# Algebraic decay of the geometric component in charge pumping

## What I want to know

I pulse the gate of an n-channel transistor between inversion and accumulation and measure the recombination current at the body contact. Channel electrons that have not reached source or drain when holes arrive recombine with those holes. They add a current that has nothing to do with interface traps: the geometric component. To find its size I need the electron charge left in the channel a time $t$ after the gate has stopped supporting it.

My claim is that self-repulsion alone makes this charge fall algebraically, as $1/t$ at long times, with a prefactor that I can write in closed form. I also want to know how thermal diffusion ends the algebraic law.

## Premises and conventions

The channel runs from $x=0$ (source) to $x=L$ (drain) and has width $W$. The electron sheet density is $n(x,t)$, the elementary charge is $q>0$, and the gate capacitance per area is $C$. I assume the following.

1. **Waveform.** For $t<0$ the channel is in uniform inversion with gate overdrive $V_0$. At $t=0$ the gate drops abruptly to an intermediate level, at which source and drain induce no electrons and the body contact supplies no holes. It stays there for a hold time $t_h$. It then drops to accumulation, and every electron still in the channel recombines with a hole from the body contact.
2. **Gradual channel.** The density varies slowly along $x$ on the scale of the insulator thickness, and the electron charge is imaged in the gate alone.
3. **Transport.** The electrons have a constant effective mobility $\mu$. They are neither trapped nor lost to recombination during the hold, and any fixed charge is uniform along $x$.
4. **Perfect sinks.** During the hold, $n=0$ at $x=0$ and $x=L$.
5. **Statistics.** Where I include diffusion, the electrons are nondegenerate, so the Einstein relation $D=\mu V_T$ holds with $V_T=k_BT/q$.

I measure the remaining charge as a voltage, the remaining overdrive
$$V(x,t)=\frac{q\,n(x,t)}{C}.$$
At $t=0$ it equals $V_0$ throughout the channel interior.

## Equation of motion

By premise 2, the voltage across the insulator is the local sheet charge divided by $C$. With gate potential $V_G$ and a constant $\phi_0$ that collects the uniform fixed charge and the work functions, the channel potential is
$$\phi(x,t)=V_G(t)+\phi_0-V(x,t).$$
The gate potential has no gradient along $x$, so the lateral field comes from the electrons themselves: $E=-\partial_x\phi=\partial_xV$. Electrons drift with velocity $-\mu E=-\mu\,\partial_xV$, that is, from high density to low density. This is the self-repulsion.

Adding diffusion, the particle flux along $x$ is
$$J=-\mu n\,\partial_xV-\mu V_T\,\partial_xn .$$
I insert this in the continuity equation $\partial_tn=-\partial_xJ$ and multiply by $q/C$:
$$\partial_tV=\mu\,\partial_x\big[(V+V_T)\,\partial_xV\big],\qquad V(0,t)=V(L,t)=0. \tag{1}$$
The ratio of the drift term to the diffusion term in the flux is $V/V_T$. I first drop $V_T$ and solve
$$\partial_tV=\frac{\mu}{2}\,\partial_x^2\big(V^2\big). \tag{2}$$
Afterwards I restore $V_T$ and bound what it does.

## Separating the variables

With $\xi=x/L$ I try
$$V(x,t)=A(t)\,f(\xi),\qquad \max f=1,\quad f>0 \text{ inside},\quad f(0)=f(1)=0 .$$
Then $A(t)$ is the peak overdrive. Equation (2) becomes
$$\frac{L^2}{\mu A^2}\frac{dA}{dt}=\frac{(f^2)''}{2f}=-c .$$
The left side depends on $t$ and the middle on $\xi$, so both equal a constant, which I call $-c$. Primes denote derivatives with respect to $\xi$.

The sign of $c$ follows from the boundary conditions. Let $g=f^2$, so that
$$g''=-2c\,\sqrt g,\qquad g(0)=g(1)=0 . \tag{3}$$
If $c\le0$, then $g$ would be convex with zero end values and could not be positive inside. Hence $c>0$.

The time part is $dA/dt=-c\mu A^2/L^2$. Dividing by $-A^2$ gives $d(1/A)/dt=c\mu/L^2$. With $A(0)=V_0$,
$$A(t)=\frac{V_0}{1+c\,\mu V_0t/L^2}. \tag{4}$$
The algebraic form is now fixed, and $c$ remains to be found.

## The constant

I multiply (3) by $g'$ and integrate once:
$$\tfrac12 g'^2=-\tfrac{4c}{3}g^{3/2}+\text{const}.$$
At the maximum $g=1$ and $g'=0$, so the constant is $4c/3$ and
$$g'^2=\frac{8c}{3}\big(1-g^{3/2}\big). \tag{5}$$
Since $g$ is strictly concave inside, it has a single maximum. By (5) the magnitude of the slope depends on $g$ alone, so the rise from 0 to 1 takes the same distance as the fall from 1 to 0. The maximum therefore lies at $\xi=1/2$. Integrating $d\xi=dg/g'$ over the rising half gives
$$\frac12=\sqrt{\frac{3}{8c}}\int_0^1\frac{dg}{\sqrt{1-g^{3/2}}} .$$
I substitute $s=g^{3/2}$, so $g=s^{2/3}$ and $dg=\tfrac23 s^{-1/3}ds$:
$$\int_0^1\frac{dg}{\sqrt{1-g^{3/2}}}=\frac23\int_0^1 s^{-1/3}(1-s)^{-1/2}ds=\frac23\,B,\qquad B\equiv B\!\left(\tfrac23,\tfrac12\right).$$
Here $B(a,b)=\int_0^1s^{a-1}(1-s)^{b-1}ds$ is the beta function. Squaring the condition on the half-length,
$$\frac14=\frac{3}{8c}\cdot\frac{4B^2}{9}=\frac{B^2}{6c},$$
and therefore
$$c=\frac23\Big[B\!\left(\tfrac23,\tfrac12\right)\Big]^2 . \tag{6}$$
Numerically, $B=$ 2.587 and $c=$ 4.462.

## The profile and the charge it holds

If I stop the same integration at an intermediate value of $f$, I get the left half of the profile in implicit form:
$$\xi=\frac{1}{2B}\int_0^{f^3}s^{-1/3}(1-s)^{-1/2}ds,\qquad 0\le\xi\le\tfrac12 .$$
The right half is its mirror image.

At the source end, (5) and (6) give
$$g'(0)=\sqrt{\frac{8c}{3}}=\frac{4B}{3},$$
so $f\approx\sqrt{4B\xi/3}$ for small $\xi$. The density vanishes at the sink and its gradient diverges, but the flux is proportional to $(f^2)'=g'$ and stays finite.

The geometric component needs the mean of $f$. I integrate (3) from 0 to 1. By symmetry $g'(1)=-g'(0)$, hence
$$-2g'(0)=-2c\int_0^1f\,d\xi,\qquad \int_0^1f\,d\xi=\frac{g'(0)}{c}=\frac{4B/3}{2B^2/3}=\frac2B . \tag{7}$$
The mean overdrive is thus 0.773 times the peak.

At pumping frequency $f_p$, premise 1 turns the charge left after each hold into a current $I=f_p\,CW\int_0^LV(x,t_h)\,dx$. For the separable solution,
$$I_{\rm sep}=f_p\,CWL\,\frac{2}{B}\,\frac{V_0}{1+c\,\mu V_0t_h/L^2}. \tag{8}$$
With the draining time
$$\tau=\frac{L^2}{c\,\mu V_0},$$
the limit $t_h\gg\tau$ is
$$I_{\rm sep}\to f_p\,CW\,\frac{2}{B}\,\frac{L^3}{c\,\mu t_h}=\frac{3\,f_p\,CW L^3}{B^3\mu\,t_h}.$$
The starting overdrive has dropped out. The remainder grows as the cube of the channel length and falls as the inverse of the hold time.

## Two gaps to close

Equation (4) belongs to a channel that starts with profile $V_0f(\xi)$, whereas premise 1 gives a flat start. I have also left out $V_T$. I close both gaps by trapping the solution $V$ of the full equation (1), with the flat start, between two functions built from $f$.

The tool is the comparison theorem for quasilinear parabolic equations whose diffusion coefficient stays above a positive constant, applied to bounded solutions. If one function satisfies the equation with $\ge$ in place of $=$, and is at least as large as a solution at $t=0$ and on the lateral boundaries, then it stays at least as large. With $\le$ everywhere the statement is reversed. In (1) the coefficient $\mu(V+V_T)$ is at least $\mu V_T>0$.

I also need $f$ to be concave. From $f=\sqrt g$,
$$f''=\frac{g''}{2\sqrt g}-\frac{g'^2}{4g^{3/2}}\le0,$$
because $g''\le0$.

### Upper bound

I take the separable solution of (2) on a slightly wider interval, from $-\delta$ to $L+\delta$:
$$S(x,t)=A_\delta(t)\,f\!\left(\frac{x+\delta}{L+2\delta}\right),\qquad \frac{1}{A_\delta(t)}=\frac{1}{A_\delta(0)}+\frac{c\,\mu t}{(L+2\delta)^2}.$$
On the real channel $0\le x\le L$, the profile factor is bounded below by its positive value at the ends. I can therefore choose $A_\delta(0)$ so large that $S\ge V_0$ at $t=0$. At the real sinks $S>0=V$. Inserting $S$ in (1) leaves
$$\partial_tS-\mu\,\partial_x\big[(S+V_T)\partial_xS\big]=-\mu V_T\,\partial_x^2S\ge0$$
by concavity. The theorem gives $V\le S$. Since $A_\delta(t)\le(L+2\delta)^2/(c\mu t)$ whatever $A_\delta(0)$ was, I can let $\delta\to0$ at fixed $t>0$:
$$V(x,t)\le\frac{L^2}{c\,\mu t}\,f(x/L). \tag{9}$$

### Lower bound

I set $u=V+V_T$. Because $V_T$ is constant, (1) becomes
$$\partial_tu=\frac\mu2\,\partial_x^2\big(u^2\big),\qquad u(0,t)=u(L,t)=V_T .$$
This is the drift equation (2) again, with raised boundary values. Let $V_{\rm sep}=A(t)f(x/L)$ with $A$ from (4). It solves (2) and starts no higher than $V_0$.

Where $V_{\rm sep}\le V_T$, the inequality $V\ge V_{\rm sep}-V_T$ holds because $V\ge0$. The remaining region, $V_{\rm sep}>V_T$, is an interval around the middle of the channel that shrinks with time. Inside it both $u$ and $V_{\rm sep}$ are at least $V_T$, so the theorem applies. On its moving edges $V_{\rm sep}=V_T\le u$, and at $t=0$, $V_{\rm sep}\le V_0<u$. Hence $u\ge V_{\rm sep}$ there too, and everywhere
$$V(x,t)\ge A(t)\,f(x/L)-V_T . \tag{10}$$

### What the bounds say

At mid-channel, (9) and (10) confine the overdrive with flat start and diffusion included. Since (9) is largest there and (10) holds there, the peak $V_p(t)$ obeys
$$\frac{V_0}{1+t/\tau}-V_T\;\le\;V_p(t)\;\le\;\frac{V_0\,\tau}{t}. \tag{11}$$
The upper bound exceeds $A(t)$ by
$$\frac{V_0\tau}{t}-\frac{V_0}{1+t/\tau}=A(t)\,\frac{\tau}{t}.$$
The flat start therefore costs at most a relative error $\tau/t$ on the high side, and diffusion costs at most $V_T$ on the low side. The $1/t$ law holds in the window where $t\gg\tau$ and $A(t)\gg V_T$. In terms of time this is
$$\frac{L^2}{c\,\mu V_0}\ll t\ll\frac{L^2}{c\,\mu V_T},$$
which exists if $V_0\gg V_T$.

Averaging (9) and (10) over the channel with (7) gives the corresponding window for the geometric current:
$$f_pCWL\left[\frac2B A(t_h)-V_T\right]\le I\le f_pCWL\,\frac2B\,\frac{L^2}{c\,\mu t_h}. \tag{12}$$

## How diffusion takes over

To see what replaces the algebraic law, I follow the weighted charge
$$m(t)=\int_0^LV(x,t)\,\sin\frac{\pi x}{L}\,dx .$$
I write the right side of (1) as $\mu\,\partial_x^2(V^2/2+V_TV)$, multiply by the sine and integrate by parts twice. The boundary terms vanish because both the sine and $V$ are zero at the sinks. For $t>0$,
$$-\frac{dm}{dt}=\frac{\pi^2\mu}{L^2}\left[V_T\,m+\frac12\int_0^LV^2\sin\frac{\pi x}{L}\,dx\right].$$
The last integral lies between 0 and $V_p\,m$. With $k_D=\pi^2\mu V_T/L^2$ this means
$$k_D\;\le\;-\frac1m\frac{dm}{dt}\;\le\;k_D\left(1+\frac{V_p(t)}{2V_T}\right). \tag{13}$$
By (11), $V_p\to0$ as $t\to\infty$, so the relative decay rate tends to $k_D$. The final decay is exponential and its rate is set by diffusion.

For a crossover marker I equate two rates. The drift law (4) has relative decay rate $-\dot A/A=c\,\mu A/L^2$, which falls as the channel empties. The diffusive rate $k_D$ stays constant. They are equal at
$$V^*=\frac{\pi^2}{c}\,V_T, \tag{14}$$
which is 2.21 times $k_BT/q$. The local flux comparison under (1) puts equality at $V=V_T$. The two criteria differ by this numerical factor, and both tie the end of the algebraic law to the thermal voltage. Setting $A(t^*)=V^*$ in (4) dates the marker on the drift law:
$$t^*=\frac{L^2}{c\,\mu}\left(\frac1{V^*}-\frac1{V_0}\right).$$

## Illustration: a polysilicon thin-film transistor

I take a model n-channel polysilicon thin-film transistor with a body contact, length $L=$ 20 µm and width $W=$ 10 µm. The gate insulator is 100 nm thick with an assumed relative permittivity of 3.9, and the assumed effective mobility is 50 cm²/(V s). The device is at 300 K, starts with overdrive $V_0=$ 5 V, and is pumped at 100000 cycles per second with a hold time $t_h=$ 50 ns.

**Time scale.** The draining time is $\tau=L^2/(c\mu V_0)=$ 3.59 ns, so $t_h/\tau=$ 13.9.

**Peak overdrive.** Equation (4) gives
$$A(t_h)=\frac{V_0}{1+t_h/\tau},$$
which is 0.335 V. The thermal voltage is 25.9 mV. For the flat start with diffusion, (11) confines the peak to the range from 0.309 V to 0.359 V.

**Geometric current.** With $C=\varepsilon_r\varepsilon_0/d$, where $\varepsilon_r$ is the relative permittivity and $d$ the insulator thickness, (8) gives $I_{\rm sep}=$ 1.79 nA. The bounds (12) confine the current of the full model to between 1.61 nA and 1.91 nA.

**Crossover.** The marker (14) lies at $V^*=$ 57.2 mV, which the drift law reaches at $t^*=$ 310 ns. The chosen hold ends before that time, so at $t_h$ the drift law still has a larger relative decay rate than diffusion. Past $t^*$ the ordering is reversed, and by (13) the weighted charge left in this model channel approaches exponential decay with time constant $1/k_D=$ 314 ns.

On logarithmic axes, the upper bound in (11) closes in on the drift law $A(t_h)$ once the hold time exceeds $\tau$, while the lower bound bends away below it as $t_h$ approaches and passes $t^*$. Between these two times both bounds run close to the straight line of the $1/t$ law. The curves show the peak overdrive against hold time for the model transistor, with $L=$ 20 µm, $\mu=$ 50 cm²/(V s), $V_0=$ 5 V and a temperature of 300 K held fixed.

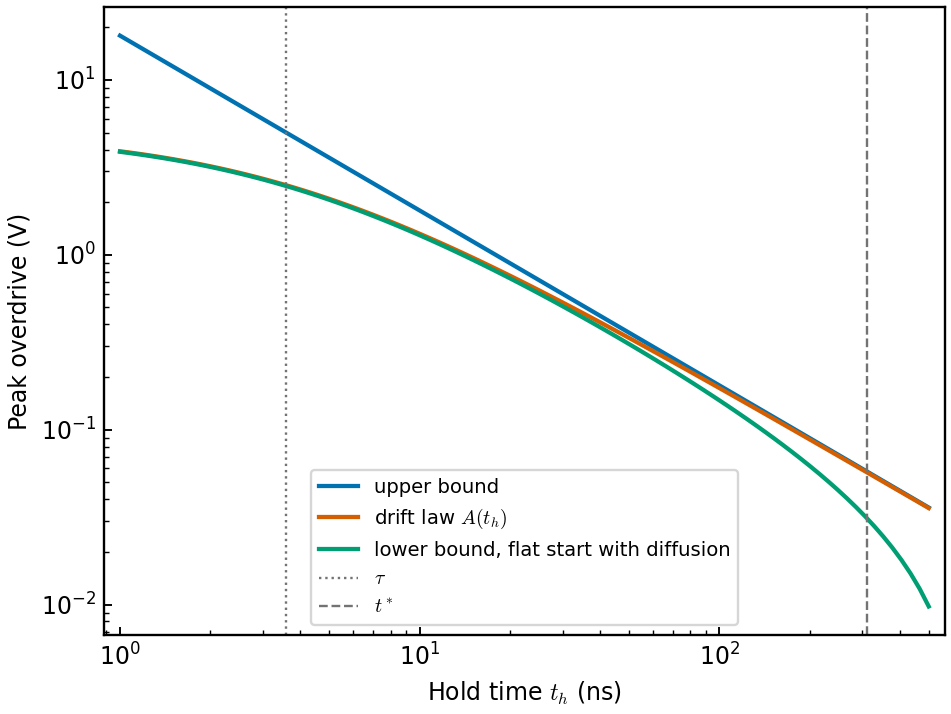

